# How does double commutation put a bound state at positive energy?

**Question.** I am looking at $-\psi''+V\psi=E\psi$ on $r\ge 0$ with $\psi(0)=0$. I want a potential that tends to zero at infinity but has a square-integrable state at a chosen $E=k^2>0$. How do I build it by double commutation, starting from the free equation? Does the construction add any other bound states? How strong must a tail $a\sin(2kr)/r$ be for such a state to be possible? A worked case for an electron in a graded semiconductor layer would help.

---

## Answer

**Premises.** Primes denote $d/dr$, and $\partial$ is the same derivative written as an operator. Energies are in units with $\hbar^2/2m=1$, so $E$ has the dimension of inverse length squared. Fix $k>0$ and a length $\lambda>0$, and define

$$u=\sin kr,\qquad I(r)=\int_0^r u^2\,ds=\frac r2-\frac{\sin 2kr}{4k},\qquad w=\lambda+I .$$

The free solution $u$ obeys $-u''=k^2u$ and $u(0)=0$, but is not square integrable. The result to be derived is

$$V=-2(\ln w)'',\qquad \psi=\frac{u}{w},\qquad -\psi''+V\psi=k^2\psi,\qquad \int_0^\infty\psi^2\,dr=\frac1\lambda .$$

### 1. One commutation

Let $f$ be a solution of $-f''+Uf=k^2f$ without zeros on some interval. Put $g=f'/f$ and

$$A_f=\partial-g,\qquad A_f^\dagger=-\partial-g ,$$

where the dagger denotes the formal adjoint. Multiplying out gives

$$A_f^\dagger A_f=-\partial^2+g^2+g',\qquad A_fA_f^\dagger=-\partial^2+g^2-g' .$$

Since $g^2+g'=f''/f=U-k^2$, these become

$$A_f^\dagger A_f+k^2=-\partial^2+U,\qquad A_fA_f^\dagger+k^2=-\partial^2+U-2(\ln|f|)'' .$$

Exchanging the factors therefore adds $-2(\ln|f|)''$ to the potential. Moreover,

$$A_f^\dagger\frac1f=\frac{f'}{f^2}-\frac{f'}{f}\frac1f=0,$$

so $1/f$ solves the new equation at the same energy $k^2$.

### 2. The second commutation removes the singularities

Work first between two neighbouring zeros of $u$. With $U=0$ and $f=u$, the first commutation gives

$$U_1=-2(\ln|u|)'' ,$$

which is singular at the zeros of $u$. At energy $k^2$ this intermediate equation has the solution $1/u$. It also has the solution

$$\chi=\frac{w}{u}.$$

To check this, use $w'=u^2$:

$$A_u^\dagger\chi=-\frac{w'}{u}+\frac{wu'}{u^2}-\frac{u'}{u}\frac wu=-u,
\qquad A_uA_u^\dagger\chi=-A_uu=0 .$$

Because $w\ge\lambda>0$, $\chi$ has no zeros on the interval. Step 1 can be applied again, now with $U=U_1$ and $f=\chi$. The new potential is

$$V=-2(\ln|u|)''-2(\ln w-\ln|u|)''=-2(\ln w)'' ,$$

and the new solution at energy $k^2$ is $1/\chi=u/w=\psi$.

The singular terms have cancelled. Both $V$ and $\psi$ are smooth for all $r\ge0$, since $w$ is smooth and positive. The equation $-\psi''+V\psi=k^2\psi$ holds between the isolated zeros of $u$, and both sides are continuous, so it holds at the zeros too. Also $\psi(0)=0$.

### 3. Normalisation and tail

From $w'=u^2$ we get $\psi^2=w'/w^2=-(1/w)'$. Hence

$$\int_0^r\psi^2\,ds=\frac1\lambda-\frac1{w(r)} .$$

Since $w\ge\lambda+r/2-1/(4k)$ grows without bound, the full integral is $1/\lambda$. The normalised state is $\sqrt\lambda\,\psi$, and the probability of finding the particle beyond $r$ is

$$P_>(r)=\frac{\lambda}{\lambda+I(r)} .$$

For the potential, $w'=\sin^2kr$ and $w''=k\sin2kr$ give

$$V=-\frac{2k\sin2kr}{w}+\frac{2\sin^4kr}{w^2} .$$

At large $r$, $1/w=2/r+O(r^{-2})$, so

$$V=-\frac{4k\sin2kr}{r}+O(r^{-2}) .$$

Thus $V$ is bounded and tends to zero. By Weyl's theorem on the essential spectrum, the operator $-\partial^2+V$ with $\psi(0)=0$ has essential spectrum $[0,\infty)$. The eigenvalue $k^2$ lies inside it.

### 4. No other bound state appears

Take any real energy $\varepsilon\ne k^2$. Let $\varphi$ be the free solution with $-\varphi''=\varepsilon\varphi$, $\varphi(0)=0$ and $\varphi'(0)\ne0$. Define

$$G=\int_0^r u\varphi\,ds,\qquad F=\varphi-\psi G .$$

Since $(u'\varphi-u\varphi')'=(\varepsilon-k^2)u\varphi$ and $u(0)=\varphi(0)=0$,

$$(\varepsilon-k^2)G=u'\varphi-u\varphi' .$$

Insert $F$ into the new equation, using $G'=u\varphi$ and $\psi''=(V-k^2)\psi$:

$$\begin{aligned}
-F''+VF-\varepsilon F
&=V\varphi+(\varepsilon-k^2)\psi G+2\psi'u\varphi+\psi(u'\varphi+u\varphi')\\
&=\varphi\,[\,V+2(\psi u)'\,]=0 .
\end{aligned}$$

The last step holds because $\psi u=u^2/w=(\ln w)'$. At the origin $F(0)=0$ and $F'(0)=\varphi'(0)\ne0$. So $F$ is, up to a factor, the unique solution at energy $\varepsilon$ that satisfies the boundary condition. Its behaviour at large $r$ follows from the formula for $G$ and from $\psi=O(1/r)$:

- For $\varepsilon=q^2>0$, take $\varphi=\sin qr$. Then $G$ is bounded and $F=\sin qr+O(1/r)$.
- For $\varepsilon=0$, take $\varphi=r$. Then $G=O(r)$ and $F=r+O(1)$.
- For $\varepsilon=-\kappa^2<0$ with $\kappa>0$, take $\varphi=\sinh\kappa r$. Then $G=O(e^{\kappa r})$ and $F=\sinh\kappa r\,[1+O(1/r)]$.

None of these is square integrable. The construction therefore creates exactly one bound state, at $E=k^2$.

### 5. How strong must the tail be?

Now let $V$ be any real, locally integrable potential with

$$V=\frac{a\sin2kr}{r}+O(r^{-2})\qquad(r\to\infty),$$

with $a$ real, and consider solutions at $E=k^2$. Write

$$\psi=\alpha\sin kr+\beta\cos kr,\qquad \psi'=k(\alpha\cos kr-\beta\sin kr) .$$

Consistency of these two expressions requires $\alpha'\sin kr+\beta'\cos kr=0$. The differential equation requires $k(\alpha'\cos kr-\beta'\sin kr)=V\psi$. Solving for the derivatives,

$$\alpha'=\frac Vk\,\psi\cos kr,\qquad \beta'=-\frac Vk\,\psi\sin kr .$$

With $c=(\alpha,\beta)^T$ and the tail inserted, this is

$$c'=\frac{1}{r}M(r)\,c+O(r^{-2})\,c,$$

$$M=\frac ak\sin2kr\begin{pmatrix}\sin kr\cos kr&\cos^2kr\\-\sin^2kr&-\sin kr\cos kr\end{pmatrix}.$$

Over one period $\pi/k$, the average of $\sin2kr\sin kr\cos kr$ is $1/4$. The averages of $\sin2kr\cos^2kr$ and $\sin2kr\sin^2kr$ vanish. So

$$M=D+P,\qquad D=\begin{pmatrix}\gamma&0\\0&-\gamma\end{pmatrix},\qquad \gamma=\frac{a}{4k},$$

where $P$ is periodic with zero mean. It has a bounded periodic antiderivative $Q$, with $Q'=P$. At large $r$ substitute $c=(1+Q/r)\,d$. The derivative of $Q/r$ cancels $P/r$ to leading order, leaving

$$d'=\frac Dr\,d+O(r^{-2})\,d .$$

The remainder is integrable at infinity, and the difference $2\gamma/r$ of the diagonal entries does not change sign. These are sufficient conditions for Levinson's theorem, which gives two independent solutions

$$\psi_1=r^{\gamma}[\sin kr+o(1)],\qquad \psi_2=r^{-\gamma}[\cos kr+o(1)] .$$

If $a\ne0$, one of them decays as $r^{-|a|/4k}$ and the other grows. A combination containing the growing solution is not square integrable. For the decaying one, the integral of $\psi^2$ over successive half-waves scales as $r^{-|a|/2k}$, so the total converges precisely when $|a|/2k>1$. If $a=0$, no nonzero combination decays. Hence a bound state at $k^2$ requires

$$|a|>2k .$$

Under this condition a decaying square-integrable solution exists near infinity. It is a bound state if it also satisfies $\psi(0)=0$, which depends on $V$ at finite $r$. The potential built above has $a=-4k$ and $\gamma=-1$. Its decaying solution is proportional to $\sin(kr)/r$ at leading order, in agreement with $u/w$, and step 2 ensures the boundary condition.

### 6. Numbers for a graded semiconductor layer

Consider a model semiconductor layer on $r\ge0$, bounded at $r=0$ by an impenetrable insulator. The electron has a position-independent effective mass $m^*$, assumed to be 0.1 free-electron masses, and no momentum parallel to the layer. The conduction-band edge, measured from its value at $r\to\infty$, is graded as

$$U(r)=\frac{\hbar^2}{2m^*}V(r) .$$

Choose the bound-state energy $E_b=$ 100 meV and the design length $\lambda=$ 5 nm. Restoring units,

$$k=\frac{\sqrt{2m^*E_b}}{\hbar},$$

which is 0.512 nm$^{-1}$. With $x=kr$ and $y=kw=k\lambda+x/2-\tfrac14\sin2x$, the band edge is

$$\frac{U}{E_b}=-\frac{2\sin2x}{y}+\frac{2\sin^4x}{y^2} .$$

On $0<x<\pi/2$ its minimum is −69.2 meV, at $r=$ 1.33 nm. This is the lowest point of the whole profile. For $\pi/2\le x\le\pi$ both terms are non-negative. For $x\ge\pi$, $y\ge k\lambda+\pi/2$, so $U\ge-2E_b/(k\lambda+\pi/2)$, which is −48.4 meV and lies above the minimum.

The distance that contains half the probability follows from $P_>=1/2$, or $I(r)=\lambda$. Its solution is $r=$ 9.60 nm. The probability beyond 100 nm is

$$P_>=\frac{\lambda}{\lambda+I},$$

which evaluates to 0.0917. In this model the electron is thus bound at 100 meV above the asymptotic band edge, with the finite normalisation derived in step 3.

The bound-state energy lies above the band edge at every distance plotted, yet the oscillations of $\psi$ shrink with distance from the insulator. The plot shows $U(r)$ and, drawn about $E_b$ on an arbitrary scale, $\psi(r)$ for $m^*=$ 0.1 free-electron masses, $E_b=$ 100 meV and $\lambda=$ 5 nm.

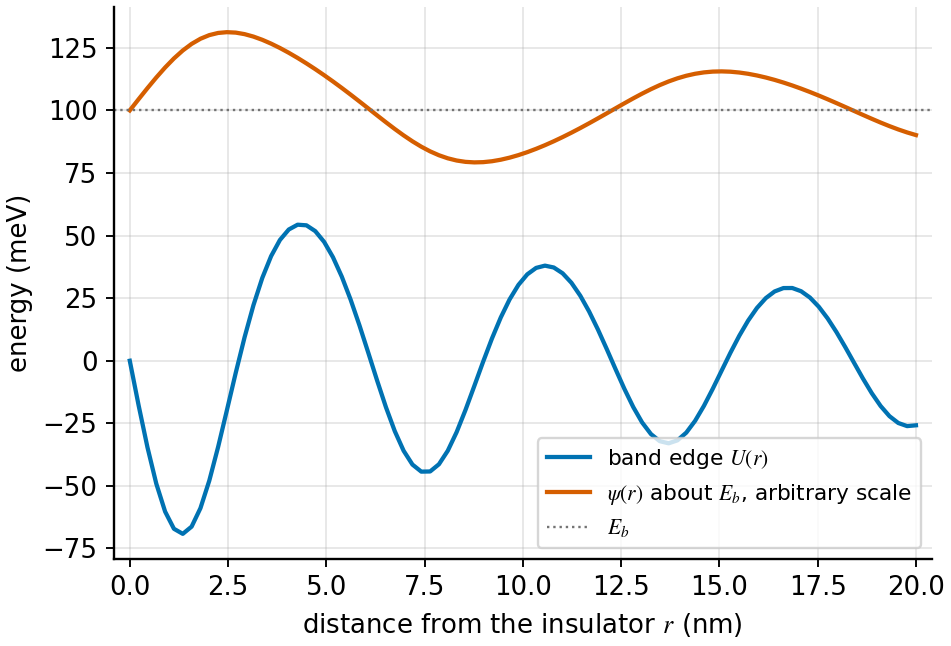

